Threshold sensitivity to body thickness under quantum confinement

Confining electrons in a thin transistor body raises their lowest energy, and the gate must supply the difference before the channel conducts. The confinement energy depends on the body thickness t, so a spread in t becomes a spread in the threshold voltage V_T. For a flat undoped film in which one subband sets the threshold, the result is

dV_T/dt = −π²ħ²/(q m_z t³),

σ_VT = π²ħ² σ_t/(q m_z t³).

Here q is the positive elementary charge, m_z the effective mass for motion across the film, σ_t the standard deviation of thickness from device to device, and σ_VT the resulting standard deviation of threshold voltage.

1. Premises and conventions

The device is an n-channel transistor. The z axis points across the film, which fills 0 < z < t. The derivation uses these premises.

(a) The channel is long and wide, so the electrostatic potential depends on z alone. The source is grounded and the drain voltage is vanishingly small, so one Fermi level μ holds throughout the film.

(b) The film is undoped. Up to threshold, the charge of electrons and holes is left out of the electrostatics. The oxides and their interfaces carry no fixed charge and no dipoles.

(c) A gate lies on each side of the film, behind an insulator. In a silicon-on-insulator structure, the lower gate is a conducting layer under the buried oxide. Both gates have the same work function W_g, written as an energy, and the same voltage V_G.

(d) Electrons obey a one-band effective-mass equation with a parabolic dispersion. The mass m_z does not depend on t, and the wave function vanishes at both film surfaces.

(e) One subband holds the electrons counted at threshold. It has g equivalent valleys and an in-plane density-of-states mass m_d, neither of which depends on t.

(f) Threshold is the gate voltage at which the electron sheet density reaches a chosen value N_T, the same for every thickness.

(g) Each device has one uniform thickness. Thickness varies between devices, and its deviations are small compared with its mean.

2. The band edge follows the gate

By premise (b) there is no charge between the two gates. Gauss's law then gives the same electric displacement D in the upper oxide, the film and the lower oxide. Let C_1 and C_2 be the oxide capacitances per area and ε_s the permittivity of the film. The total potential drop from one gate to the other is

D (1/C_1 + t/ε_s + 1/C_2).

The gates have equal work functions and equal voltages, so this drop is zero. The bracket is positive, hence D = 0. The potential is therefore flat across the film and both oxides, whatever the two oxide thicknesses are.

The position of the band edge follows from a flat vacuum level. The gate Fermi level lies at μ − qV_G, because a positive gate voltage lowers electron energies in the gate. The vacuum level lies W_g above it. The conduction band edge of the film lies below the vacuum level by the electron affinity χ, also written as an energy. Hence

E_c = μ + W_g − χ − qV_G.   (1)

Raising V_G by one volt lowers E_c by one electronvolt. The film thickness does not appear in (1). Here E_c is the band edge before the confinement energy is added.

3. The confinement energy

With a flat band edge, the envelope function ψ(z) obeys

−(ħ²/2m_z) d²ψ/dz² = E ψ,   ψ(0) = ψ(t) = 0,   (2)

where E is measured from E_c. For E > 0, set k = √(2m_z E)/ħ. The general solution is A sin kz + B cos kz. The condition at z = 0 gives B = 0. The condition at z = t gives sin kt = 0, because A = 0 would leave no wave function. So k = nπ/t with n = 1, 2, 3, and so on.

Values E ≤ 0 give no further states. Their solutions are linear or hyperbolic functions of z, and a nonzero function of that kind cannot vanish at both surfaces. The energies are therefore

E_n = n²π²ħ²/(2m_z t²),   (3)

and the lowest is

E_1 = π²ħ²/(2m_z t²).   (4)

Its normalised wave function is ψ_1 = √(2/t) sin(πz/t), since the average of sin² over the film is 1/2.

4. The sheet density at threshold

Electrons in the lowest subband move freely in the plane of the film. Let K be their in-plane kinetic energy. States with kinetic energy below K fill an ellipse in wave-vector space with area 2πm_d K/ħ², where m_d is the geometric mean of the two principal in-plane masses. Each valley has 1/(4π²) states per unit film area and unit wave-vector area for each spin. With two spins and g valleys, the number of states per film area below K is

2g × (2πm_d K/ħ²)/(4π²) = g m_d K/(πħ²).

Differentiating with respect to K gives a constant density of states,

D_2 = g m_d/(πħ²).   (5)

Filling these states according to Fermi-Dirac statistics at temperature T gives the sheet density

N = D_2 ∫ dK / {1 + exp[(E_c + E_1 + K − μ)/k_B T]},

with K running from 0 to infinity. To evaluate it, write η = (μ − E_c − E_1)/k_B T and x = K/k_B T. The integrand 1/(1 + exp(x − η)) is the derivative of −ln(1 + exp(η − x)). This function vanishes at infinity and equals −ln(1 + exp η) at x = 0. Therefore

N = D_2 k_B T ln(1 + exp η).   (6)

At threshold N = N_T. Solving (6) for η gives

η_T = ln[exp(N_T/(D_2 k_B T)) − 1].   (7)

At a given temperature, every quantity on the right is independent of thickness by premises (e) and (f). So η_T is the same for all films in the comparison.

5. The threshold voltage and its slope

The definition of η requires μ − E_c − E_1 = k_B T η_T at threshold. Inserting (1) with V_G = V_T gives

qV_T − W_g + χ − E_1 = k_B T η_T.

Solving for the threshold voltage,

V_T = (W_g − χ + k_B T η_T)/q + π²ħ²/(2q m_z t²).   (8)

The first term does not depend on t. The second is the confinement energy divided by q. Since d(t⁻²)/dt = −2t⁻³, the factor 2 cancels the 2 in the denominator:

dV_T/dt = −π²ħ²/(q m_z t³) = −2E_1/(q t).   (9)

The minus sign means that a thinner film has a higher threshold. The work function, the oxide capacitances, the temperature and the chosen density N_T have all dropped out of the slope. At fixed m_z, halving t multiplies the magnitude of the slope by eight.

6. A second route: the slope at the wall

The same derivative follows from the wave function at the moving surface. This route checks the factor in (9) without differentiating the energy formula.

Let ψ(z, t) be the normalised real ground state for thickness t, and let E_1(t) be its energy. Differentiate (2) with respect to t, writing χ_t = ∂ψ/∂t and ψ′ = ∂ψ/∂z:

−(ħ²/2m_z) χ_t″ − E_1 χ_t = (dE_1/dt) ψ.

Multiply by ψ and integrate over the film. The right side becomes dE_1/dt because ψ is normalised. On the left, integrate by parts twice. The remaining integral contains −(ħ²/2m_z)ψ″ − E_1ψ, which is zero by (2). The boundary terms are left:

dE_1/dt = −(ħ²/2m_z) [ψ χ_t′ − ψ′ χ_t], evaluated at z = t minus its value at z = 0.

At z = 0, both ψ and χ_t vanish because that surface stays fixed. At z = t, ψ vanishes. Moreover, ψ(t, t) = 0 for every t, and its total derivative gives ψ′ + χ_t = 0 at the wall. So χ_t = −ψ′ there, and

dE_1/dt = −(ħ²/2m_z) [ψ′(t)]².   (10)

For ψ_1, the squared slope at the wall is (2/t)(π/t)² = 2π²/t³. Equation (10) then gives dE_1/dt = −π²ħ²/(m_z t³). Dividing by q reproduces (9).

7. From thickness spread to threshold spread

Let a device have thickness t = t_0 + δ, where t_0 is the mean thickness. The average of δ is zero and the average of δ² is σ_t². To first order in δ/t_0,

V_T(t_0 + δ) = V_T(t_0) + S δ,   S = −π²ħ²/(q m_z t_0³).

The average threshold is V_T(t_0) at this order. The average squared deviation is S²σ_t². Its positive square root is

σ_VT = |S| σ_t = π²ħ² σ_t/(q m_z t_0³).   (11)

Using (4), the same result reads

σ_VT = 2 (E_1/q)(σ_t/t_0).   (12)

The relative thickness spread is thus doubled and multiplied by the confinement voltage E_1/q. No particular shape of the thickness distribution was assumed.

An atomic step has a finite size, so the linear formula can be compared with the full equation (8). Take a population in which half the films have thickness t_0 + a and half have t_0 − a. Its mean is t_0 and its standard deviation is σ_t = a. With s = a/t_0 < 1, the two confinement voltages are (E_1/q)/(1 + s)² and (E_1/q)/(1 − s)². The standard deviation of two equally frequent values is half their difference:

σ_VT = (E_1/2q) [1/(1 − s)² − 1/(1 + s)²].

The difference of the fractions is 4s/(1 − s²)², because (1 + s)² − (1 − s)² = 4s. Hence

σ_VT = 2s (E_1/q)/(1 − s²)².   (13)

For small s, this becomes (12). The factor 1/(1 − s²)² measures the error of the linear formula for this population.

8. Testing the one-subband premise

Premise (e) can be tested within the same ladder of levels (3). Suppose that all subbands of the ladder have the same density of states D_2, and that occupation is low enough for the Fermi function to become an exponential. The threshold condition is then

N_T = D_2 k_B T exp[(μ − E_c)/k_B T] Z,   Z = Σ exp(−n²ε),   ε = E_1/k_B T,

where the sum runs over n = 1, 2, 3, and so on. Taking the logarithm and inserting (1) gives

qV_T = W_g − χ + k_B T ln(N_T/(D_2 k_B T)) − k_B T ln Z.

The last term carries the thickness dependence. Its derivative contains dZ/dt = −(dε/dt) Σ n² exp(−n²ε), so

dV_T/dt = r (1/q) dE_1/dt,   r = Σ n² exp(−n²ε)/Σ exp(−n²ε).   (14)

The factor r is the average of n² over the occupied subbands. It exceeds 1 because every subband above the first contributes n² > 1. Subtracting 1 and multiplying numerator and denominator by exp ε gives

r − 1 = Σ (n² − 1) exp[−(n² − 1)ε]/Σ exp[−(n² − 1)ε].

For large ε, the leading term is 3 exp(−3ε). The one-subband slope (9) is therefore recovered when 3E_1 is much larger than k_B T. Within this ladder, the upper subbands make the magnitude of the slope larger than (9).

9. Numerical illustration: one atomic step in a thin film

Consider a silicon-on-insulator film with mean thickness t_0 = 3 nm and an atomic step a = 0.136 nm. The confinement mass is an assumed model parameter, m_z = 0.9 m_e, where m_e is the free-electron mass. The voltages below belong to this model film.

Equation (4) gives a confinement energy E_1 = 46.4 meV. Equation (9) gives the slope

dV_T/dt = −30.9 mV/nm.

Now let half the films be one atomic step thicker than the mean and half one step thinner. Then σ_t = a, and the linear result (11) gives

σ_VT = 4.21 mV.

The full expression (13) gives 4.23 mV, which is 0.41 percent larger. The individual shifts are less symmetric. From (8), removing one step from the mean thickness raises V_T by 4.51 mV, while adding one step lowers it by 3.94 mV. The linear shift lies between these two magnitudes.

At 300 K, the ratio ε = E_1/k_B T is 1.80. Summing the first twelve terms of each series in (14) gives r = 1.014. Under the premises of section 8, the upper subbands thus change the slope by 1.4 percent, and the lowest subband sets the threshold sensitivity to within two percent.

The two curves nearly coincide in the thinnest films and separate as the film thickens, where the upper subbands make the slope fall off less steeply than t⁻³. They show the magnitude of dV_T/dt against thickness, from the one-subband result (9) and from the ladder result (14), with m_z = 0.9 m_e and T = 300 K held fixed.

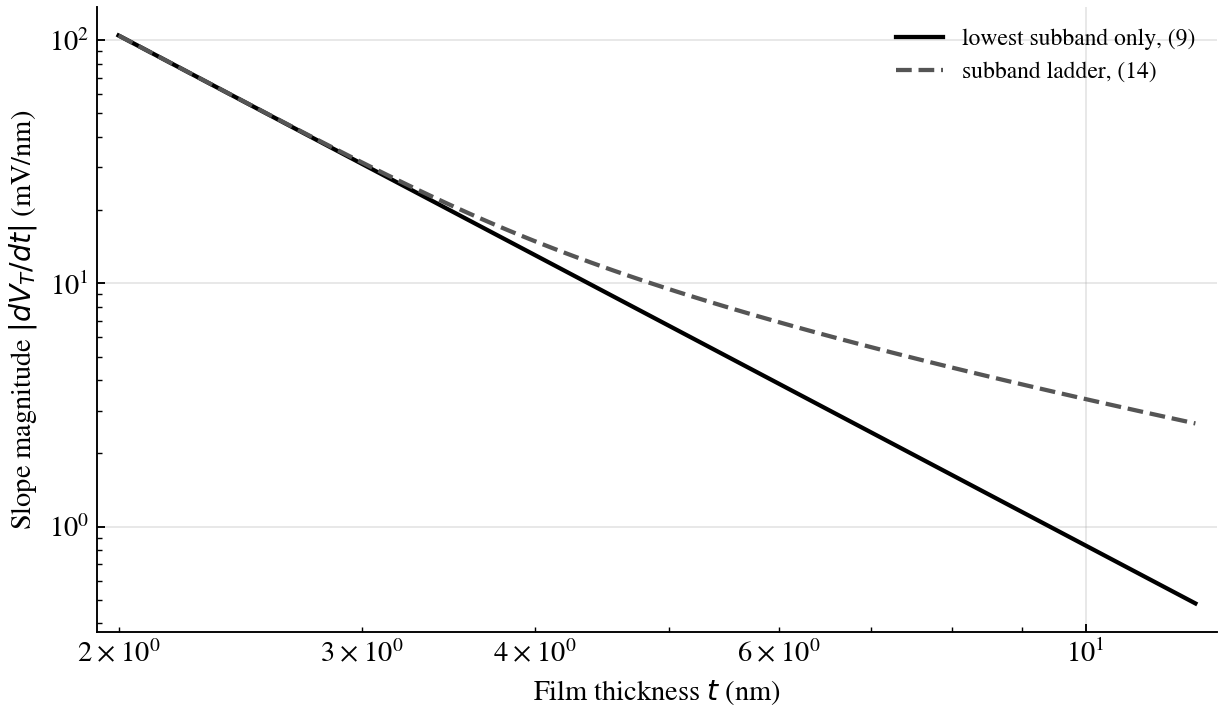

